Virtual or shallow bound state: response of the near-threshold pole in slow electron–molecule scattering

QUESTION

A slow electron of mass m scatters elastically from a molecule of a process gas such as CO₂. The molecule is represented by a fixed, spherical, spin-independent square well: the potential energy is −V₀ at distances ρ < b and zero outside. The radius b = 2 Å and the depth V₀ = 2 eV are assumed parameters, so the numbers below belong to this model and not to the real molecule. The collision energy is E = ħ²k²/2m = 20 meV.

Consider the s wave, and let σ denote its cross section. Outside the well the radial function u = ρψ is proportional to sin(kρ + δ). Take the phase shift δ to be given by the two-term effective-range form

k cot δ = −1/a + rk²/2,   (1)

which also fixes the sign conventions for the scattering length a and the effective range r.

Find the pole nearest to threshold and the cross section in this reference state. Then predict the sign and size of the response to each of the following changes, first by reasoning and then by calculation.

(a) The collision energy is doubled.
(b) The effective range is set to zero at fixed a.
(c) With r = 0, the sign of a is reversed.
(d) With r at its reference value, the sign of a is reversed.
(e) The well is deepened to V₁ = 2.2 eV, and then to V₂ = 2.7 eV.
(f) The well is widened to b₂ = 2.02 Å at the reference depth.

In (b) to (d), a and r are independent parameters of (1). In (e) and (f), both follow from the well.

SOLUTION

1. Pole and cross section

Write g = k cot δ. The S-matrix element is S = exp(2iδ) = (g + ik)/(g − ik), and the amplitude is f = 1/(g − ik). With (1), the cross section σ = 4π|f|² becomes

σ = 4π/D,   D = g² + k² = 1/a² + (1 − r/a)k² + r²k⁴/4.   (2)

The amplitude has a pole where g = ik. Putting k = iκ gives −1/a − rκ²/2 = −κ, or

κ = 1/a + rκ²/2.   (3)

We take r ≥ 0 and 2r/a < 1, conditions that every case below satisfies. For r > 0 the roots are [1 ± √(1 − 2r/a)]/r. The one nearer to k = 0 carries the minus sign and can be written

κ = (2/a)/[1 + √(1 − 2r/a)].   (4)

The bracket is positive, so κ has the sign of a, and κ tends to 1/a as r → 0.

At the pole the outer wave is exp(ikρ) = exp(−κρ). The map E = ħ²k²/2m covers the energy plane twice: Im k > 0 is the physical sheet and Im k < 0 the second sheet. For a > 0 the pole lies on the physical sheet, the wave decays and can be normalised, and the state is bound. For a < 0 the pole lies on the second sheet, the wave grows with ρ, and the state is virtual. In both cases the pole energy is −ε, where ε = ħ²κ²/2m.

Inserting 1/a = κ − rκ²/2 into (2) factorises the cross section:

σ = 4π/{(k² + κ²)[(1 − rκ/2)² + r²k²/4]}.   (5)

For r → 0 this reduces to

σ = 4π/(k² + κ²).   (6)

The first factor in the denominator of (5) measures the distance of the pole from threshold and is even in κ. The sign of κ enters through the product rκ in the second factor.

2. The reference state

Define K = √(2mV₀)/ħ and x = Kb. Inside the well u is proportional to sin qρ, with q² = K² + k². Continuity of u′/u at ρ = b requires k cot(kb + δ) = L, where L = q cot qb. The addition theorem for the cotangent gives

g = (L + k tan kb)/[1 − (L/k) tan kb].

To order k², (tan kb)/k = b + b³k²/3 and L = L₀ + L₁k², with

L₀ = K cot x,   L₁ = L₀/(2K²) − (b/2)(1 + L₀²/K²).

The constant term of g is then L₀/(1 − bL₀), and the coefficient of k² is (L₁ + b − b²L₀ + b³L₀²/3)/(1 − bL₀)². Comparison with (1) yields

a = b[1 − (tan x)/x],   r = b − b³/(3a²) − 1/(K²a).   (7)

Here x = 1.449, which is below π/2. In that range tan x > x, so a is negative and the state is virtual. Equations (7), (4) and (2) give

a = −9.28 Å,   r = 2.17 Å,
κ = −0.09743 Å⁻¹,   ε = 36.2 meV,
k = 0.0725 Å⁻¹,   σ = 693 Å².

As a check, the matching condition at k = iκ reads q cot qb = −κ with q² = K² − κ². Solved without expansion, it gives κ = −0.09745 Å⁻¹.

3. Responses

(a) Doubling the energy

Reasoning. The pole is fixed by a and r and does not move. For a < 0 every coefficient of D in (2) is positive, so σ falls as the energy rises. The first factor of (5) is proportional to E + ε, which suggests a ratio of new to old cross section of

(E + ε)/(2E + ε) = 0.737.

The second factor of (5) also grows with k, so the calculated ratio must lie below this estimate.

Calculation. Equation (2) at 2E gives σ = 509 Å², a ratio of 0.734.

(b) Removing the effective range

Reasoning. In (3) the positive term rκ²/2 offsets part of the negative term 1/a. Removing it moves the virtual pole away from threshold. To first order in r, |κ| grows by the fraction r/(2|a|) = 11.7 %.

The cross section nevertheless rises. Its threshold value 4πa² is held fixed, and at k > 0 the denominator D loses the positive terms rk²/|a| and r²k⁴/4. To first order in r the relative rise is

η = (rk²/|a|)/(k² + 1/a²) = 7.29 %.   (8)

In terms of (5), the drop of the second factor to 1 outweighs the growth of the first.

Calculation. Now κ = 1/a = −0.108 Å⁻¹, larger in magnitude by 10.6 %, and ε = 44.2 meV. Equation (6) gives σ = 745 Å², a rise of 7.49 %.

(c) Reversing a at zero range

Reasoning. The starting point is the state found in (b). Since κ = 1/a, the pole is reflected from the negative to the positive imaginary k axis. The virtual state becomes a bound state with the same ε. Equation (6) contains κ², so the change of σ is zero at every energy.

The phase does respond. With r = 0, tan δ = −k/κ, so δ changes sign and S turns into 1/S. Differentiation gives dδ/dk = −κ/(k² + κ²), and dE/dk = ħ²k/m. The Wigner time delay is therefore

τ = 2ħ dδ/dE = −2mκ/[ħk(k² + κ²)].   (9)

It is positive for the virtual state and negative, with equal magnitude, for the bound state.

Calculation. The pole moves to κ = 0.108 Å⁻¹, with binding energy 44.2 meV, and σ stays at 745 Å². With δ taken between −π/2 and π/2, the phase shift goes from 0.592 rad to −0.592 rad. The delay goes from 15.2 fs to −15.2 fs. At zero range the cross section cannot distinguish the two states, whereas the sign of the delay does.

(d) Reversing a at finite range

Reasoning. The pole again passes to the physical sheet. The two terms on the right of (3) now have the same sign, so the bound pole lies farther from threshold than the virtual pole did. To first order in r, κ = (1/a)[1 + r/(2a)], and |κ| grows by the fraction r/|a| = 23.4 %.

In (2), the term −rk²/a is the one that is odd in a. The reversal lowers D by 2rk²/|a|, so σ rises. To first order in r the relative rise is twice that in (8), 2η = 14.6 %.

Calculation. Equation (4) gives κ = 0.125 Å⁻¹, larger in magnitude by 27.9 %, and a binding energy of 59.2 meV. The cross section is 802 Å², a rise of 15.7 %.

The effective range thus removes the blindness found in (c). By (2), a plot of 4π/σ against k² has the initial slope 1 − r/a. This is 1.23 for the virtual state and 0.766 for the bound state. Reversing both a and r, however, turns g into −g and leaves D unchanged. The cross section therefore fixes the sign of r/a, and the sign of a follows once the sign of r is known. For r > 0, a slope above 1 means a virtual state and a slope below 1 a bound state.

(e) Deepening the well

Reasoning. A greater depth means a greater x, and

d[(tan x)/x]/dx = (x − sin x cos x)/(x² cos² x) > 0.

By (7), a decreases on each branch of the tangent, so 1/a increases. Written as

b/a = x cos x/(x cos x − sin x),

it passes smoothly through zero at x = π/2, which corresponds to the critical depth

V_c = π²ħ²/(8mb²) = 2.35 eV.

There κ = 0 and r = b. At this point the slope of b/a with respect to x is π/2. For a depth V we have x = (π/2)√(V/V_c), and to first order κ equals 1/a. Hence

κ ≈ (π²/8b)(V − V_c)/V_c.   (10)

The depth V₁ is below V_c. The state stays virtual but approaches threshold, so σ should rise. Equation (10) predicts κ ≈ −0.0394 Å⁻¹, and (5) with r = b then predicts σ ≈ 1700 Å².

The depth V₂ lies about as far above V_c as V₀ lies below it. The pole should therefore be bound and near the mirror image of the reference pole: (10) predicts κ ≈ 0.0918 Å⁻¹. The pole has receded from threshold again, so σ should be smaller than at V₁. It should still exceed the reference value, because κ > 0 reduces the second factor of (5). With r = b the prediction is σ ≈ 1110 Å².

Calculation. Equations (7), (4) and (2) give the following.

At V₁: a = −23.8 Å, r = 2.07 Å, κ = −0.0404 Å⁻¹, ε = 6.21 meV (virtual), σ = 1670 Å².

At V_c: 1/a = 0, r = b, κ = 0, σ = 2380 Å².

At V₂: a = 12.5 Å, r = 1.87 Å, κ = 0.0872 Å⁻¹, ε = 29.0 meV (bound), σ = 1150 Å².

The response of σ to the depth is not monotonic. By (2), σ cannot exceed 4π/k² = 2390 Å², and it reaches this limit where g = 0, that is, where 1/a = rk²/2. For r > 0 this requires a > 0. At fixed energy the maximum therefore comes after the state has become bound. Solving g = 0 with (7) places it at a depth of 2.37 eV.

Evaluating (2) with a and r from (7) at each depth traces this rise and fall, plotted for b = 2 Å and E = 20 meV together with the zero-range form (6) at the same a. The state is virtual to the left of V_c and bound to the right; the zero-range curve touches the limit 4π/k² exactly at V_c, and the full curve just beyond it. The effective range lowers σ on the virtual side and raises it on the bound side past the maximum, as in (b) and (d).

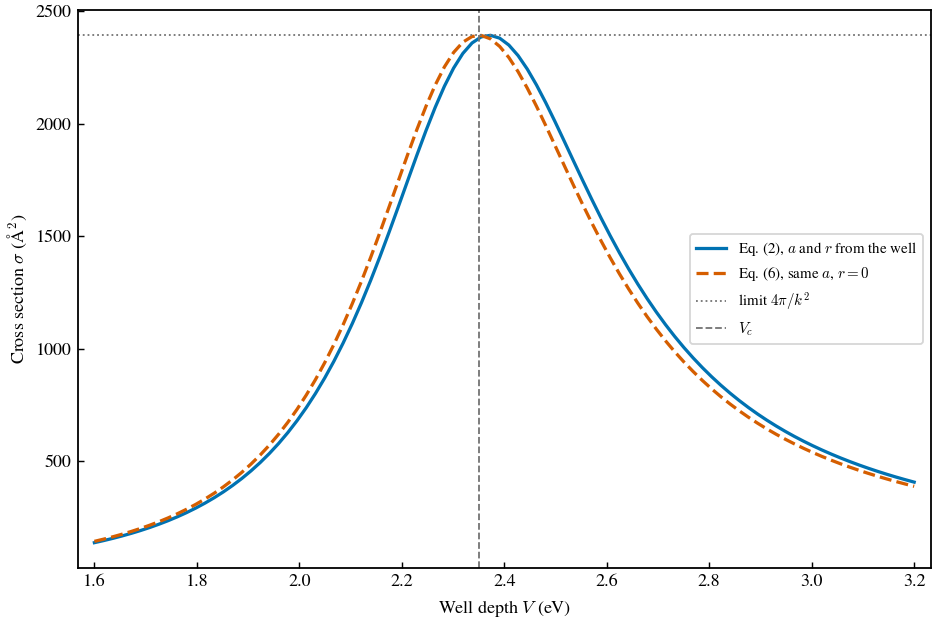

(f) Widening the well

Reasoning. Since V_c is proportional to 1/b², widening lowers the critical depth toward V₀. The virtual pole should approach threshold and σ should rise. At fixed K, (7) reads a = b − (tan Kb)/K, so da/db = −tan² x. For Δb = b₂ − b this gives

Δ(1/a) ≈ (tan² x)Δb/a² = 0.0155 Å⁻¹.

For the estimate we hold r fixed. Differentiating (3) gives Δκ ≈ Δ(1/a)/(1 − rκ), which predicts κ ≈ −0.0846 Å⁻¹. In (2), Δg = −Δ(1/a), so

Δσ/σ ≈ 2gΔ(1/a)/D = 19.4 %.

This is positive because g > 0 in the reference state.

Calculation. With the new radius, a = −10.8 Å and r = 2.17 Å. The state remains virtual, with κ = −0.0848 Å⁻¹ and ε = 27.4 meV. The cross section is 843 Å². A change of 1.0 % in the radius raises σ by 21.5 %. 

4. Collected answers

Each line gives the kind of state, the pole position, and the predicted and calculated ratios of σ to its reference value.

Reference: virtual, κ = −0.0974 Å⁻¹.
(a) Energy doubled: virtual, κ unchanged; predicted 0.737, calculated 0.734.
(b) r = 0: virtual, κ = −0.108 Å⁻¹; predicted 1.073, calculated 1.075.
(c) r = 0 and a reversed: bound, κ = 0.108 Å⁻¹; predicted equal to (b), calculated 1.075.
(d) a reversed at the reference r: bound, κ = 0.125 Å⁻¹; predicted 1.15, calculated 1.16.
(e) Depth V₁: virtual, κ = −0.0404 Å⁻¹; predicted 2.45, calculated 2.41.
(e) Depth V₂: bound, κ = 0.0872 Å⁻¹; predicted 1.60, calculated 1.66.
(f) Radius b₂: virtual, κ = −0.0848 Å⁻¹; predicted 1.19, calculated 1.22.